# Margin comments: the ponderomotive force in a skin layer

**Setting and signs.** Plasma fills $x>0$. The field is transverse, $E_y=\mathrm{Re}[\hat E(x)e^{-i\omega t}]$, and varies along $x$ alone. Electrons have charge $-e$; ions are at rest. Hats denote complex peak amplitudes, and angle brackets denote averages over one period.

**Wrong attempt: "the force vanishes."** *This answer is wrong.* Start from

$$m\dot{\mathbf v}=-e\mathbf E-m\nu\mathbf v ,$$

with constant collision frequency $\nu$. The electron oscillates along $y$ with displacement $\boldsymbol\xi$. Expanding the field about the mean position gives

$$\mathbf F=-e\langle(\boldsymbol\xi\cdot\nabla)\mathbf E\rangle=-e\langle\xi_y\,\partial_y\mathbf E\rangle=0 .$$

Hence there is no ponderomotive force, and $n\propto\exp(e\phi/kT_e)$. *(Wrong result.)*

**The symptom: momentum goes missing.** Faraday's law gives $\hat B_z=\hat E'/(i\omega)$, which is nonzero because $\hat E$ varies with $x$. With the displacement current dropped, Ampère's law turns the force density into $J_yB_z=-\partial_x(B_z^2/2\mu_0)$. If the field vanishes deep in the plasma, the layer receives the mean force per area $|\hat B_z(0)|^2/4\mu_0>0$. Ions at rest carry no current, so the electrons must take up this force. The attempt gives them none.

**The faulty line.** It is the first one. The equation of motion must read

$$m\dot{\mathbf v}=-e(\mathbf E+\mathbf v\times\mathbf B)-m\nu\mathbf v .$$

The magnetic term is of second order in the field, the same order as the term that was kept.

**"The force is minus the gradient of the mean quiver energy."** Take a charge $q$ without friction in $\mathbf E_0(\mathbf r)\cos\omega t$. Let its excursion $q|\mathbf E_0|/m\omega^2$, and its drift in one period, be much smaller than the gradient length. To lowest order $\boldsymbol\xi=-q\mathbf E_0\cos\omega t/m\omega^2$, $\mathbf v=q\mathbf E_0\sin\omega t/m\omega$ and $\mathbf B=-(\nabla\times\mathbf E_0)\sin\omega t/\omega$. The two averages add to

$$\mathbf F=-\frac{q^2}{2m\omega^2}\left[(\mathbf E_0\cdot\nabla)\mathbf E_0+\mathbf E_0\times(\nabla\times\mathbf E_0)\right]=-\nabla\Phi_p,\qquad \Phi_p=\frac{q^2|\mathbf E_0|^2}{4m\omega^2}.$$

In the transverse layer the first term is zero and the second supplies the whole force.

**"With friction."** Let the electrons respond locally, in a plasma whose unperturbed density $n_0$ is uniform. To first order in the field,

$$\hat v_y=-\frac{e\hat E}{m(\nu-i\omega)} .$$

Ampère's and Faraday's laws then give $\hat E=E_0e^{-\kappa x}$ with

$$\kappa^2=k_p^2\,\frac{-i\omega}{\nu-i\omega},\qquad k_p^2=\frac{\mu_0n_0e^2}{m},\qquad \alpha=\mathrm{Re}\,\kappa>0 .$$

With $\hat B_z=i\kappa\hat E/\omega$, the mean force is

$$F_x=-\tfrac e2\mathrm{Re}(\hat v_y\hat B_z^*)=\frac{e^2|\hat E|^2}{2m\omega}\,\mathrm{Re}\frac{-i\kappa^*}{\nu-i\omega}=\frac{e^2|\hat E|^2}{2m\omega^2k_p^2}\,|\kappa|^2\alpha .$$

Since $|\kappa|^2=k_p^2\,\omega/\sqrt{\omega^2+\nu^2}$ and $|\hat E|^2\propto e^{-2\alpha x}$,

$$F_x=-\frac{d\Psi}{dx},\qquad \Psi=\frac{e^2|\hat E|^2}{4m\omega\sqrt{\omega^2+\nu^2}} .$$

For $\nu\to0$, $\Psi$ becomes $\Phi_p$. With friction it exceeds the mean quiver energy $e^2|\hat E|^2/4m(\omega^2+\nu^2)$ by the factor $\sqrt{\omega^2+\nu^2}/\omega$. The missing momentum is restored too: $n_0\Psi(0)=|\hat B_z(0)|^2/4\mu_0$.

**"Boltzmann electrons."** For isothermal electrons without mean flow along $x$, and with inertia neglected, $0=n\,e\phi'-kT_e\,n'-n\Psi'$. Therefore

$$n\propto\exp\left[\frac{e\phi-\Psi}{kT_e}\right].$$

Without friction, $\Psi$ is replaced by $\Phi_p$.

**The size of the error at 0.5 MHz.** Take a model H₂ discharge with these assumed parameters: $n_0$ = 10¹⁸ m⁻³, $\nu$ = 3 × 10⁸ s⁻¹, $E_0$ = 20 V/m and $kT_e$ = 3 eV.

| Quantity | Value |
|---|---|
| Skin depth $1/\alpha$ | 7.31 cm |
| Excursion $a=eE_0/m\omega\sqrt{\omega^2+\nu^2}$ | 3.73 mm |
| $\lvert\kappa\rvert a$ | 0.0719 |
| $\Psi(0)$ | 18.7 meV |
| Force $F_x(0)$ | 0.511 eV/m |
| Mean magnetic pressure at $x=0$ | 0.00299 Pa |

The small-excursion condition is now $|\kappa|a\ll1$, and the model value is below one tenth. Without friction the excursion would be 35.6 cm, longer than the frictionless skin depth $1/k_p$ = 0.531 cm, so $\Phi_p$ could not be used at this field.

Frequency $f=\omega/2\pi$ is varied in the plot, with $\nu$ = 3 × 10⁸ s⁻¹ and $E_0$ = 20 V/m held fixed; it compares $\Psi(0)$ with the mean quiver energy and with the formula for $\Phi_p$, which is continued to low frequencies only for comparison. Far below $\omega=\nu$, which lies at 47.7 MHz, the three energies are widely separated, with $\Psi$ between the other two. Far above it they merge.

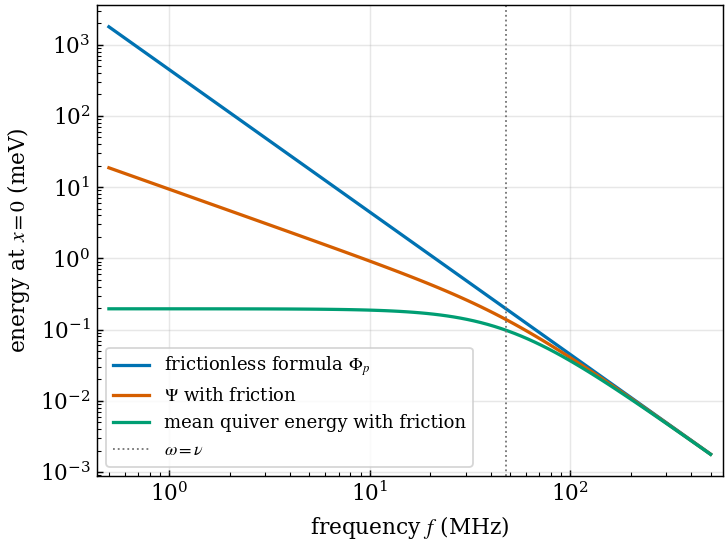

The wrong attempt loses the entire force. At equal $\phi$, it overestimates the density at $x=0$, relative to the deep plasma, by 0.624 %.